\section*{Question: cation exchange in a zinc--copper sulfide supercycle}

A mixed sulfide film is grown by atomic layer deposition. One supercycle consists of $m$ cycles of the sulfide of cation A, followed by $n$ cycles of the sulfide of cation B, and the supercycle is repeated. The formal charges are $+z_A$ for A, $+z_B$ for B and $-2$ for sulfur. All amounts are numbers per projected substrate area, and the following conventions hold.

\begin{itemize}
\item $g_A$ and $g_B$ are the numbers of cations per area that one A cycle and one B cycle add, with exchange left out of the count. Both are constant throughout the film.
\item The A-to-B transition is the first contact of the B precursor with the A sulfide. It occurs once per supercycle.
\item $E$ is the number of A cations per area that leave the film at each A-to-B transition. The B-to-A transition removes no cations.
\item $N_{\mathrm{acc}}$ is the number of A cations per area that the B precursor can reach at the transition. They belong to the A block just deposited, so that
\begin{equation}
0\le E\le N_{\mathrm{acc}}\le m g_A .
\label{eq:range}
\end{equation}
\item $x_B=N_B/(N_A+N_B)$ is the cation fraction of B, where $N_A$ and $N_B$ are the final amounts per supercycle. Sulfur is not counted in it.
\end{itemize}

Show by two independent methods that, with $r=z_A/z_B$,
\begin{equation}
x_B=\frac{n g_B+rE}{m g_A+n g_B-(1-r)E},
\label{eq:result}
\end{equation}
state what each method assumes, and apply the result to a model film in which A is zinc with $z_A=2$ and B is copper with $z_B=1$. The exchange converts ZnS to Cu$_2$S, so $r=2$.

The model film has $m=8$ and $n=2$. Its assumed parameters are $g_A=2.5\ \mathrm{nm^{-2}}$, $g_B=1.5\ \mathrm{nm^{-2}}$, $E=4\ \mathrm{nm^{-2}}$ and $N_{\mathrm{acc}}=6\ \mathrm{nm^{-2}}$.

\section*{Part (a): first derivation, by ligand balance (6 marks)}

This route follows the molecules that enter and leave during the exchange.

\textbf{Step 1: the exchange reaction.} Let L be a ligand of charge $-1$. The neutral B precursor is then BL$_{z_B}$, and the neutral molecule that carries A away is AL$_{z_A}$. Let $p$ be the number of B cations that enter the film for each A cation that leaves:
\begin{equation}
\mathrm{A(film)}+p\,\mathrm{BL}_{z_B}\mathrm{(g)}\longrightarrow p\,\mathrm{B(film)}+\mathrm{AL}_{z_A}\mathrm{(g)} .
\end{equation}
All ligands that arrive with the exchanging B cations leave with A. The ligand count on the two sides therefore gives
\begin{equation}
p\,z_B=z_A,\qquad p=\frac{z_A}{z_B}=r .
\label{eq:ligand}
\end{equation}
For zinc and copper the reaction reads
\begin{equation}
\mathrm{ZnS(s)}+2\,\mathrm{CuL(g)}\longrightarrow \mathrm{Cu_2S(s)}+\mathrm{ZnL_2(g)} .
\end{equation}
One zinc cation needs two ligands to leave as a neutral molecule. Each copper cation brings one ligand, so two copper cations enter.

\textbf{Step 2: the cation ledger.} By equation \eqref{eq:ligand}, the loss of $E$ cations A brings in $rE$ cations B. The changes in one supercycle are as follows.

\begin{center}
\begin{tabular}{lcc}
Event & Change in A & Change in B\\
\hline
$m$ cycles of A sulfide & $+m g_A$ & $0$\\
Exchange at the transition & $-E$ & $+rE$\\
$n$ cycles of B sulfide & $0$ & $+n g_B$\\
\hline
Sum & $m g_A-E$ & $n g_B+rE$
\end{tabular}
\end{center}

\textbf{Step 3: the fraction.} The total number of cations per area in one supercycle is
\begin{equation}
N_A+N_B=m g_A-E+n g_B+rE=m g_A+n g_B-(1-r)E .
\label{eq:total}
\end{equation}
Division of $N_B=n g_B+rE$ by this total gives equation \eqref{eq:result}. A film of $K$ identical supercycles contains $K$ times each amount. The factor $K$ cancels, so the same fraction holds for the whole film.

\section*{Part (b): second derivation, by sulfur inventory and neutrality (6 marks)}

This route uses the finished solid. It needs no precursor formula, and the uptake of B is left unknown until the film is required to be neutral.

\textbf{Step 1: the sulfur content.} Without exchange, one A cycle adds the positive charge $z_A g_A$ and one B cycle adds $z_B g_B$, in units of the elementary charge per area. Each deposit is neutral, so the sulfur content $N_S$ of one supercycle obeys
\begin{equation}
2N_S=z_A m g_A+z_B n g_B\equiv Q .
\label{eq:sulfur}
\end{equation}
The exchange moves cations and leaves the sulfur in place. Hence $N_S$ and $Q$ keep these values in the finished film.

\textbf{Step 2: the charge fraction.} The finished film contains $N_A=m g_A-E$ by the definition of $E$. Its neutrality requires
\begin{equation}
z_A N_A+z_B N_B=Q .
\label{eq:neutral}
\end{equation}
Let $y_B=z_B N_B/Q$ be the share of the positive charge that B carries. Equation \eqref{eq:neutral} gives
\begin{equation}
y_B=1-\frac{z_A(m g_A-E)}{Q}
=\frac{z_B n g_B+z_A E}{z_A m g_A+z_B n g_B}.
\end{equation}
Division of numerator and denominator by $z_B$ yields
\begin{equation}
y_B=\frac{n g_B+rE}{r m g_A+n g_B},\qquad
1-y_B=\frac{r(m g_A-E)}{r m g_A+n g_B}.
\label{eq:yb}
\end{equation}
The charge fraction is linear in $E$, because its denominator is fixed by the sulfur.

\textbf{Step 3: from charge fraction to cation fraction.} The amounts are $N_B=y_BQ/z_B$ and $N_A=(1-y_B)Q/z_A$. Therefore
\begin{equation}
x_B=\frac{y_B/z_B}{(1-y_B)/z_A+y_B/z_B}
=\frac{r y_B}{1-y_B+r y_B}.
\label{eq:convert}
\end{equation}
Insert equation \eqref{eq:yb}. The common denominator $r m g_A+n g_B$ cancels, and so does one factor $r$:
\begin{equation}
x_B=\frac{r(n g_B+rE)}{r(m g_A-E)+r(n g_B+rE)}
=\frac{n g_B+rE}{m g_A+n g_B-(1-r)E}.
\end{equation}
This is equation \eqref{eq:result}.

\section*{Part (c): what each route assumes (5 marks)}

\textbf{Both routes} assume that $g_A$ and $g_B$ are unchanged by the exchange, that A is lost at the A-to-B transition alone, that $E$ is the same in each supercycle, and that condition \eqref{eq:range} holds. This condition keeps $N_A=m g_A-E$ from becoming negative.

\textbf{The first route} assumes that:
\begin{itemize}
\item the B precursor and the departing A molecule are neutral, with ligands of charge $-1$ and cations of charges $z_B$ and $z_A$;
\item the ligands brought by the exchanging B cations all leave bound to A.
\end{itemize}
It makes no use of the sulfur content. Its second premise can be tested by letting $\lambda$ ligands per removed A cation stay in the film. The ligand count becomes $p z_B=z_A+\lambda$, and the uptake of B changes to
\begin{equation}
pE=\frac{z_A+\lambda}{z_B}\,E .
\label{eq:lambda}
\end{equation}
The stated result follows for $\lambda=0$.

\textbf{The second route} assumes that:
\begin{itemize}
\item the exchange removes no sulfur and adds none;
\item the finished film is neutral, and A, B and sulfur with their formal charges are its sole charged constituents.
\end{itemize}
It makes no use of the ligands or of the molecule in which A departs. Its first premise can be tested by letting $\sigma$ sulfide ions leave with each removed A cation. The right side of equation \eqref{eq:neutral} becomes $Q-2\sigma E$, and
\begin{equation}
N_B=n g_B+\frac{z_A-2\sigma}{z_B}\,E .
\label{eq:sigma}
\end{equation}
The stated result follows for $\sigma=0$. For zinc with $\sigma=1$ the second term vanishes: whole ZnS units leave, and no copper replaces them.

\section*{Part (d): composition shift and model film (5 marks)}

\textbf{The shift.} Without exchange the fraction is $x_0=n g_B/(m g_A+n g_B)$. Subtraction from equation \eqref{eq:result} over a common denominator gives
\begin{equation}
x_B-x_0=\frac{E\,(r m g_A+n g_B)}{(m g_A+n g_B)\,[\,m g_A+n g_B+(r-1)E\,]} .
\label{eq:shift}
\end{equation}
The derivative of equation \eqref{eq:result} is
\begin{equation}
\frac{\mathrm{d}x_B}{\mathrm{d}E}=\frac{r m g_A+n g_B}{[\,m g_A+n g_B+(r-1)E\,]^2}>0 .
\label{eq:slope}
\end{equation}
Exchange thus enriches the film in B for any positive $r$. At $E=m g_A$ the numerator and denominator of equation \eqref{eq:result} are both $n g_B+r m g_A$, so $x_B=1$: all A has been replaced.

\textbf{Amounts by the first route.} The assumed $E$ is below $N_{\mathrm{acc}}$, and $N_{\mathrm{acc}}$ is below $m g_A=20\ \mathrm{nm^{-2}}$, so condition \eqref{eq:range} is met. One supercycle of the model film contains
\begin{equation}
N_{\mathrm{Zn}}=16\ \mathrm{nm^{-2}},\qquad
N_{\mathrm{Cu}}=11\ \mathrm{nm^{-2}},
\end{equation}
and the copper fraction is
\begin{equation}
x_{\mathrm{Cu}}=\frac{N_{\mathrm{Cu}}}{N_{\mathrm{Zn}}+N_{\mathrm{Cu}}}=0.407 .
\end{equation}

\textbf{The same film by the second route.} Equation \eqref{eq:sulfur} gives $N_S=21.5\ \mathrm{nm^{-2}}$. Copper carries the charge fraction $y_{\mathrm{Cu}}=0.256$, and equation \eqref{eq:convert} turns it into $x_{\mathrm{Cu}}=0.407$, in agreement with the first route.

\textbf{Comparison.} The cycle ratio without exchange gives $x_0=0.130$, so the shift is $0.277$. A one-for-one replacement with the same $E$ would give $0.304$. That count violates the ligand balance, since one copper precursor brings one ligand and the departing zinc needs two.

\textbf{Upper bound.} By equation \eqref{eq:slope}, $x_{\mathrm{Cu}}$ rises with $E$, and $E$ cannot exceed $N_{\mathrm{acc}}$. The largest copper fraction for $m=8$, $n=2$ and the assumed $g_A$, $g_B$ and $N_{\mathrm{acc}}$ is therefore the value of equation \eqref{eq:result} at $E=N_{\mathrm{acc}}$, which is $0.517$.

The copper fraction $x_{\mathrm{Cu}}$ is plotted against $E$ from zero to $N_{\mathrm{acc}}=6\ \mathrm{nm^{-2}}$, for the exchange with $r=2$ and for a one-for-one replacement, with $m=8$, $n=2$, $g_A=2.5\ \mathrm{nm^{-2}}$ and $g_B=1.5\ \mathrm{nm^{-2}}$ held fixed. Both curves start at $x_0=0.130$, and the gap between them widens as $E$ grows.

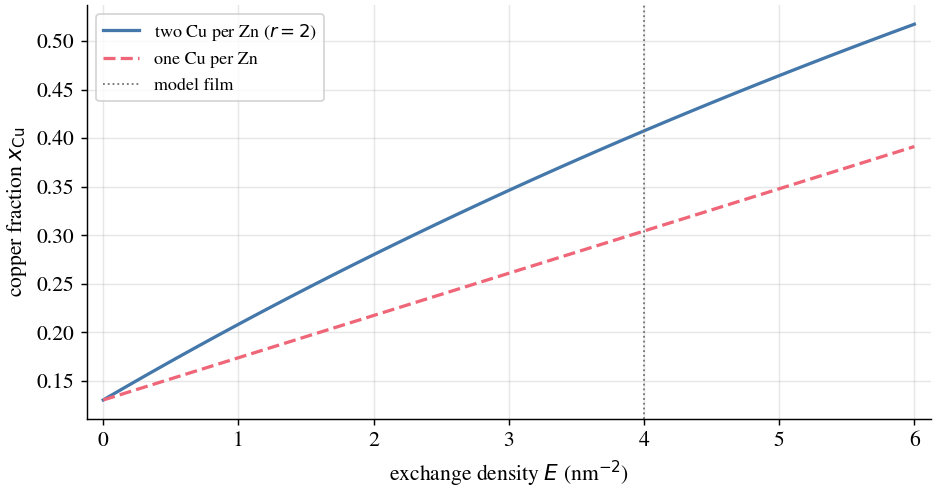

\section*{Part (e): exchange density from a composition (3 marks)}

A second model film has the same $m$, $n$, $g_A$, $g_B$ and $N_{\mathrm{acc}}$, but an unknown $E$. Its given copper fraction is $x_{\mathrm{Cu}}=0.35$. Multiplication of equation \eqref{eq:result} by its denominator and collection of the terms in $E$ give
\begin{equation}
x_B(m g_A+n g_B)-n g_B=E\,[\,r-(r-1)x_B\,],
\end{equation}
\begin{equation}
E=\frac{x_B(m g_A+n g_B)-n g_B}{r-(r-1)x_B}.
\label{eq:inverse}
\end{equation}
The denominator equals $r(1-x_B)+x_B$, which is positive for $0\le x_B\le 1$. For the given fraction,
\begin{equation}
E=3.06\ \mathrm{nm^{-2}} .
\end{equation}
This value is positive and lies below $N_{\mathrm{acc}}$, so it satisfies condition \eqref{eq:range}. The copper taken up by exchange in each supercycle is $2E=6.12\ \mathrm{nm^{-2}}$, compared with $n g_B=3\ \mathrm{nm^{-2}}$ from the copper sulfide cycles. In this model film the single transition supplies more copper than the copper sulfide cycles do.